Susceptibility and thickness of a membrane from its 002 rocking curve

PROBLEM

A free-standing (001) membrane of the InP type is modelled as a perfect, lossless zinc-blende slab of unknown thickness t. Its 002 reflection is recorded in symmetric Bragg geometry with a σ-polarised plane wave of wavelength λ = 0.0500 nm at the Bragg angle θ_B = 0.0853 rad, both taken as free of error. The readings below were made for the exercise, so all inferred values belong to the model. The errors are independent standard deviations.

Peak reflectivity: R_p = 0.92 ± 0.01
Integrated reflectivity: ρ = ∫R dθ = (23.7 ± 0.3) µrad
Distance between the two zeros flanking the peak: W = (29.6 ± 0.2) µrad

(a) Derive the reflectivity R of a finite slab and its peak value.
(b) Derive the integrated reflectivity and its limits for thin and thick slabs.
(c) Infer the susceptibility coefficient |χ_h| and t from R_p and ρ. Find t again using W.
(d) Propagate the errors and check the two thicknesses against each other.
(e) Find the difference of the two atomic scattering factors, and the bias of a kinematic analysis.

SOLUTION

(a) Reflectivity and peak value

Waves are written as exp(ik·r − iωt), and the susceptibility as Σχ_h exp(ih·r). Without loss, χ_0 is real and the coefficient of −h is χ_h*, where χ_h = |χ_h|exp(iφ). We keep two beams with slowly varying amplitudes D_0 and D_h and omit specular reflection at the faces. The depth z runs from 0 to t. The direction cosines with respect to z are γ_0 > 0 and γ_h < 0, and b = γ_0/|γ_h|. The polarisation factor C is 1 for σ polarisation. The Takagi–Taupin equations are then

γ_0 dD_0/dz = (iπ/λ)(χ_0 D_0 + Cχ_h* D_h),
γ_h dD_h/dz = (iπ/λ)[(χ_0 − α)D_h + Cχ_h D_0],

with α = −2(θ − θ_B) sin 2θ_B to first order in the offset of the glancing angle θ on the lattice planes. Define

A = πC|χ_h|t/(λ√(γ_0|γ_h|)),
y = [(1 + b)χ_0 − bα]/(2√b C|χ_h|),
s = Az/t,  X = exp(−iφ)D_h/(√b D_0).

The reflected fraction of the power is R = |X|² at s = 0. The two equations combine to

dX/ds = −i(1 + 2yX + X²).  (1)

No diffracted wave enters through the back face, so X = 0 at s = A. Equation (1) is satisfied by X = v/u if

du/ds = i(yu + v),  dv/ds = −i(u + yv).  (2)

With q² = y² − 1, the solution that has u = 1 and v = 0 at s = A is

u = cos[q(A − s)] − i(y/q) sin[q(A − s)],  v = (i/q) sin[q(A − s)].

Put g = sin(qA)/q. Both g and cos qA are even in q, hence entire functions of y, and they are real for real y. At the entrance face,

X_0(y) = ig/(cos qA − iyg).

Since cos²qA + y²g² = 1 + g², real y gives

R = g²/(1 + g²),  Re X_0 = −yR.  (3)

R increases with |g|. For |y| ≥ 1 we have |g| ≤ A. For |y| < 1 put κ = √(1 − y²); then g = sinh(κA)/κ, which rises with κ from A to sinh A. The maximum therefore lies at y = 0, where X_0 = i tanh A:

R_p = tanh²A.  (4)

(b) Integrated reflectivity

Continue y to complex values. Equations (2) give

d(|u|² − |v|²)/ds = −2 (Im y)(|u|² + |v|²).

The difference |u|² − |v|² equals 1 at s = A, so for Im y ≥ 0 it is at least 1 at s = 0. Hence u has no zero there, and X_0 is analytic with |X_0| < 1 in the upper half plane.

Write X_0 = i/(q cot qA − iy). Far out along any ray into that half plane, q/y → 1 and cot qA → −i, so X_0 tends to zero as −1/(2y). Because X_0 is also bounded, a large semicircle contributes nothing in the limit to the integral of X_0/y. Cauchy's theorem, with a small detour above y = 0, gives the principal value

PV ∫ (X_0/y) dy = iπX_0(0) = −π tanh A.

By (3) the real part of the integrand is −R. Integrated over all real y,

∫R dy = π tanh A.  (5)

For A → 0, (4) and (5) approach A² and πA. These are the kinematic results: dropping the rescattering term X² from (1) gives R = sin²(yA)/y², with peak A² and integral πA. For A → ∞ they approach the dynamical limits 1 and π.

(c) Inversion

Here b = C = 1 and γ_0 = |γ_h| = sin θ_B. Define two angles,

w = |χ_h|/sin 2θ_B,  P = λ/(2t cos θ_B).

Then dθ = w dy and A = πw/P. The coefficient χ_0 shifts the curve without changing any of the three readings. Equation (5) becomes

ρ = πw tanh A = πw√R_p.

As tanh is monotonic, the solution for 0 < R_p < 1 is unique:

A = artanh √R_p = 1.94,
w = ρ/(π√R_p) = 7.87 µrad,
|χ_h| = w sin 2θ_B = 1.34 × 10⁻⁶,
t₁ = Aλ/(2πw cos θ_B) = 1965 nm.

For the second route, (3) vanishes at qA = nπ with n = 1, 2, … The zeros flanking the peak lie at y = ±√(1 + π²/A²), so

W²/4 = w² + P².

This gives P = 12.54 µrad and

t₂ = λ/(2P cos θ_B) = 2001 nm.

(d) Errors

Errors are propagated to first order. The relative errors of the readings are ε_R = 1.1 %, ε_ρ = 1.3 % and ε_W = 0.68 %.

Susceptibility. From w = ρ/(π√R_p),

δln|χ_h| = δln w = δln ρ − (1/2) δln R_p,
ε_χ = √(ε_ρ² + ε_R²/4) = 1.4 %.

First thickness. Differentiating (4) gives δln R_p = 2 δA/(sinh A cosh A). Since t₁ is proportional to A√R_p/ρ,

δln t₁ = S δln R_p − δln ρ,  S = 1/2 + (sinh A cosh A)/(2A) = 3.60.

The relative error is √(S²ε_R² + ε_ρ²) = 4.1 %, or 81 nm, and the peak reading supplies the larger term. For large A the factor S grows in proportion to exp(2A)/A: the saturating peak loses its sensitivity to thickness.

Second thickness. Put m = w²/P² = 0.394. Differentiating P² = W²/4 − w² gives

δln t₂ = −δln P = −(1 + m) δln W + m δln w.

W and w have independent errors, so

ε₂ = √[(1 + m)²ε_W² + m²ε_χ²] = 1.1 %,

or 22 nm. This is less than a third of the error of t₁. Through w, the estimates of t₂ and |χ_h| are correlated, with coefficient mε_χ/ε₂ = 0.50.

Consistency. Both thicknesses depend on R_p and ρ, so their variations must be subtracted before squaring:

δln(t₁/t₂) = (S + m/2) δln R_p − (1 + m) δln ρ + (1 + m) δln W.

Adding the three terms in quadrature gives a standard deviation of 0.046. The readings give ln(t₁/t₂) = −0.018, which is within one standard deviation of zero. The three readings are thus consistent with the two-parameter model.

(e) Scattering factors and kinematic bias

For 002 the plane spacing is a/2, so Bragg's law gives the cubic lattice parameter a = λ/sin θ_B = 0.587 nm. Zinc blende consists of two face-centred cubic sublattices displaced by a(1/4, 1/4, 1/4), which for 002 scatter in antiphase. With real atomic scattering factors f₁ and f₂ the structure factor is F = 4(f₁ − f₂). With the classical electron radius r_e,

|χ_h| = r_e λ²|F|/(πa³),
|f₁ − f₂| = πa³|χ_h|/(4r_e λ²) = 30.1 ± 0.4.

A kinematic analysis at known thickness would set ρ = πwA = π²w²/P. Equating this to the dynamical value πw tanh A shows that it returns |χ_h| multiplied by √(tanh A/A). For the A found from the peak this factor is 0.70, an underestimate of more than ten times ε_χ.

The kinematic peak rises to the impossible value A² = 3.75, while the dynamical curve (3) reaches only R_p = 0.92; both are plotted against the angle from the centre of the peak for A = 1.94 and w = 7.87 µrad. The kinematic curve encloses 2.0 times as much area, which is why it needs a smaller |χ_h| to match ρ. The first zeros of the dynamical curve fall close to the marked angles ±W/2, although W was not used to draw it.

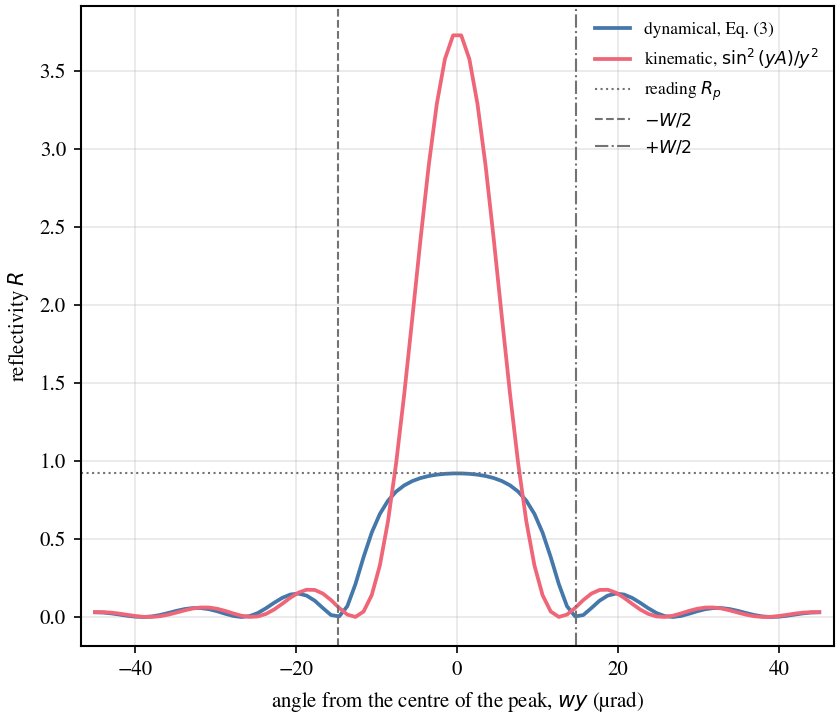

Result: the model membrane has |χ_h| = 1.34 × 10⁻⁶ with a relative error of 1.4 %, and the more precise of the two routes gives t = (2001 ± 22) nm.